# Overshoot of incremental program-verify with random steps

## Premises and general statement

A program-verify loop applies a pulse, reads the conductance $G$, and stops at the first read with $G\ge G_v$, the verify level. The overshoot is $y=G-G_v$. Assume noise-free reads, no drift, and independent, identically distributed steps $x>0$ with finite $\langle x^3\rangle$. Brackets denote averages over programming runs.

Steps are *non-lattice* if their possible values are not all multiples of one spacing. For such steps, in the limit of a start far below $G_v$, the key renewal theorem gives the overshoot density and its moments for $k=1,2$:

$$\rho(y)=\frac{P(x>y)}{\langle x\rangle},\qquad 
\langle y^k\rangle=\frac{1}{\langle x\rangle}\left\langle\int_0^x y^k\,dy\right\rangle=\frac{\langle x^{k+1}\rangle}{(k+1)\langle x\rangle}.$$

The mean and variance are therefore

$$\langle y\rangle=\frac{\langle x^2\rangle}{2\langle x\rangle},\qquad 
\sigma_y^2=\frac{\langle x^3\rangle}{3\langle x\rangle}-\left[\frac{\langle x^2\rangle}{2\langle x\rangle}\right]^2. \tag{1}$$

## A model with two landing levels

Model an analogue TaOx cell by steps that are nearly all equal: $x=g$ with probability $1-p$, and $x=2g$ with a small probability $p<1$. The cell starts at $G_v-(n-u)g$, where $n\ge1$ is an integer. The offset $u$ is uniform on $[0,1)$ and independent of the steps.

The reachable conductances form a ladder of spacing $g$, with the start at rung 0. Rung $n$ is the first at or above $G_v$. The loop stops there or skips it and stops at rung $n+1$, so

$$y=g(u+J),\qquad J=0\text{ or }1,$$

with $J$ independent of $u$.

Let $q_n$ be the probability of skipping rung $n$. A skip requires visiting rung $n-1$ and then taking a double step. With $q_0=0$,

$$q_n=p(1-q_{n-1})\quad\Rightarrow\quad q_n=\frac{p\,[1-(-p)^n]}{1+p}.$$

The means and variances of $u$ and $J$ add, giving for every $n$

$$\langle y\rangle=g\left(\tfrac12+q_n\right),\qquad 
\sigma_y^2=g^2\left[\tfrac1{12}+q_n(1-q_n)\right]. \tag{2}$$

## Comparison with the general statement

Each additional rung multiplies the difference between $q_n$ and its limit $q=p/(1+p)$ by $-p$. Far below the verify level, Eq. (2) becomes

$$\langle y\rangle=\frac{g(1+3p)}{2(1+p)},\qquad 
\sigma_y^2=g^2\left[\frac1{12}+\frac{p}{(1+p)^2}\right]. \tag{3}$$

The step moments are $\langle x\rangle=g(1+p)$, $\langle x^2\rangle=g^2(1+3p)$ and $\langle x^3\rangle=g^3(1+7p)$. Inserting them in Eq. (1) reproduces Eq. (3) identically.

The densities agree too. The model gives $(1-q)/g=1/\langle x\rangle$ for $0\le y<g$, and $q/g=p/\langle x\rangle$ for $g\le y<2g$. This staircase is $P(x>y)/\langle x\rangle$.

These steps do lie on a lattice; the uniform offset takes the place of the non-lattice condition. Fixing $u=0$ instead lowers the mean by $g/2$ and the variance by $g^2/12$, however distant the start.

## Numbers

Take the assumed model parameters $g$ = 2 µS and $p$ = 0.05.

| Case | Mean overshoot (µS) | Standard deviation (µS) |
|---|---|---|
| Eq. (2), $n=1$ | 1.10000 | 0.72342 |
| Eq. (2), $n=2$ | 1.09500 | 0.71715 |
| Eq. (2), $n=3$ | 1.09525 | 0.71747 |
| General limit, Eq. (1) | 1.09524 | 0.71745 |
| Equal steps, $p=0$ | 1.00000 | 0.57735 |

Relative to equal steps, the double steps raise the mean step by 5.0%, the limiting mean overshoot by 9.5%, and its standard deviation by 24%.

Rare double steps widen the overshoot distribution far more, in relative terms, than they raise its mean or the mean step, as the three increases plotted against $p$ at fixed $g$ for a distant start show. The standard deviation climbs most steeply at small $p$, where the assumed value $p$ = 0.05 is marked. The curves meet again only as $p\to1$, where every step is $2g$ and all three quantities have doubled.

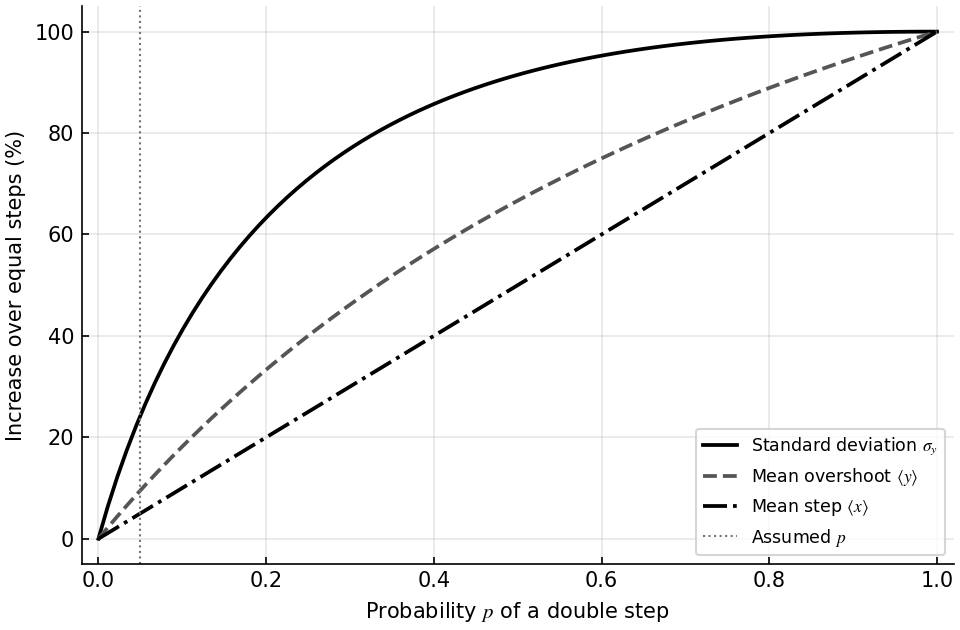

For a distant start, setting $G_v$ below the target conductance by 1.10 µS centres the model's programmed distribution on that target. The spread of 0.717 µS remains. By Eq. (3), halving it at fixed $p$ requires halving $g$.